## Does finite diffusion spoil the dopant enrichment law for an oxidising polysilicon film?

**Question.** An arsenic-doped polysilicon floating gate has thickness $W_0$ and uniform concentration $C_0$ before its interpoly oxide is grown. For a sealed bottom, immobile arsenic in the oxide and constant $m$, I get

$$\frac{C}{C_0}=\left(\frac{W_0}{W}\right)^{p},\qquad p=1-\frac{1}{bm}.$$

Here $W$ is the remaining silicon thickness, $b$ the silicon thickness consumed per unit oxide thickness, and $m$ the silicon-to-oxide concentration ratio at the interface. I assumed that diffusion keeps the film uniform. Where does that enter, and what changes if diffusion is fast but finite?

---

**Answer.** It enters when you replace the interface concentration $C_s$ by the film mean $\bar C$. Let $v=-dW/dt>0$. The oxide grows at speed $v/b$ and takes up arsenic at concentration $C_s/m$, so

$$\frac{d(\bar C W)}{dt}=-\frac{v}{b}\frac{C_s}{m}=-(1-p)\,v\,C_s .$$

Setting $C_s=\bar C$ gives $d\ln\bar C=-p\,d\ln W$, which is your power law.

**Finite diffusivity**

Measure $x$ upward from the sealed bottom and describe the polysilicon by one constant effective diffusivity $D$. Then $\partial_t C=D\,\partial_x^2C$, with $\partial_xC=0$ at $x=0$. Integrating over the shrinking film gives

$$\frac{d(\bar C W)}{dt}=D\,\partial_xC\big|_W-vC_s .$$

Comparing the two balances,

$$D\,\partial_xC\big|_W=p\,v\,C_s .$$

Now take $\varepsilon=vW/D\ll1$. To leading order the whole film enriches at the rate $\partial_tC=pv\bar C/W$, so the profile is a parabola:

$$C(x)=C(0)+\frac{pv\bar C}{2DW}\,x^2 .$$

Its value at $x=W$ exceeds its mean by

$$C_s-\bar C=\left(\frac12-\frac16\right)\frac{pvW}{D}\,\bar C=\frac{p\varepsilon}{3}\,\bar C .$$

From a uniform start, this profile builds up in a time of order $W_0^2/D$, during which $\ln W$ changes by order $\varepsilon$. The start therefore alters $\ln\bar C$ at order $\varepsilon^2$, beyond the first correction.

Put $C_s$ back into the arsenic balance:

$$\frac{d\ln\bar C}{dW}=-\frac pW+\frac{p(1-p)v}{3D}.$$

For constant $v$, integration and expansion to first order in $1/D$ give

$$\frac{\bar C}{C_0}\simeq\left(\frac{W_0}{W}\right)^p\left[1-\frac{p(1-p)v(W_0-W)}{3D}\right],$$

$$\frac{C_s}{C_0}\simeq\left(\frac{W_0}{W}\right)^p\left[1+\frac{pv}{3D}\bigl(W-(1-p)(W_0-W)\bigr)\right].$$

**Size for a model floating gate**

Take $W_0$ = 100 nm and grow 12 nm of oxide at constant rate in 600 s. Assumed parameters are $b$ = 0.44, $m$ = 10 and $D$ = 5 × 10⁻¹³ cm²/s. Then $p$ = 0.773, the final $W$ is 94.7 nm, and $\varepsilon$ at the end is 0.017. The slowest diffusion mode relaxes in about $W_0^2/(\pi^2D)$ = 20 s, less than a tenth of the oxidation time.

| Quantity | Value |
|---|---|
| Rise predicted by the power law | 4.28 % |
| Relative correction to the mean | −0.005 % |
| Relative correction at the interface | +0.42 % |

So in this model the uniformity assumption matters more for the interface concentration than for the mean. The interface correction amounts to 10 % of the predicted rise.

How far does the arsenic profile at the end of oxidation depart from the uniform film of the power law? The plot shows the rise $C(x)/C_0-1$ to first order in $1/D$, for the assumed $D$ and for half of it, with $W_0$ = 100 nm, 12 nm of oxide grown in 600 s, $b$ = 0.44 and $m$ = 10 held fixed. Each profile starts below the power-law line at the sealed bottom and ends above it at the interface, and halving $D$ doubles the departure.

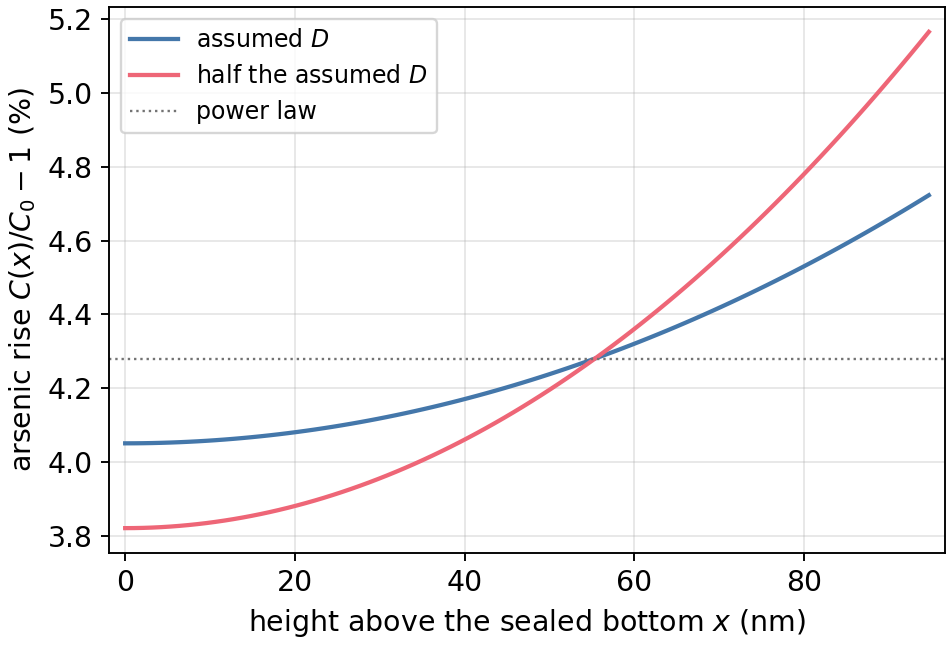

